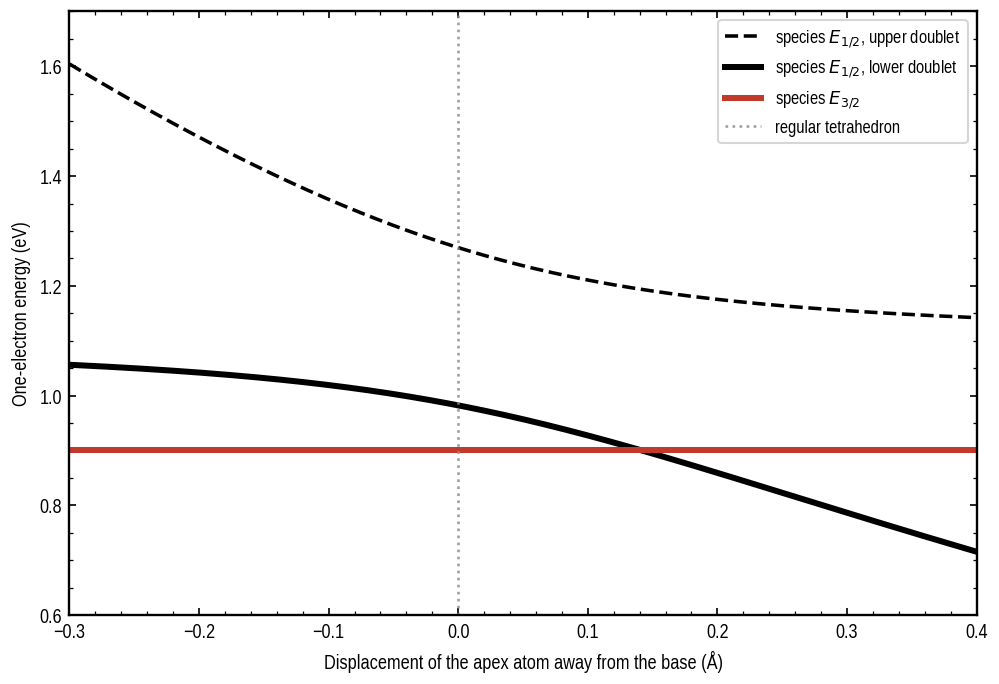

Follow the thick black curve from the left until it meets the red line. Each line is a Kramers doublet, in a one-electron model of four s-orbital atoms with spin-orbit coupling. The apex atom's site energy is raised by 0.2 eV, and the base stays an equilateral triangle.

How should we search for such a meeting? We have three options.

With three equivalent base atoms, scan the height, as here. Red and black belong to different species, so nothing couples them and one condition is enough. The two black curves share a species, and you can see them bend away from each other.

Now make one base atom different. A mirror plane survives, and the meeting takes three conditions. Search the four mirror-keeping coordinates.

Make all three different, and you need five conditions and all six internal coordinates.

Now subtract. Threefold symmetry leaves two coordinates, height and base size, so the count is

$$2-1=4-3=6-5=1.$$

If the conditions are independent, each search finds a line of meetings. For equivalent base atoms, then, the larger searches find nothing new near this crossing: it's the same line. For slightly unequal ones, start them at the height where red and black cross.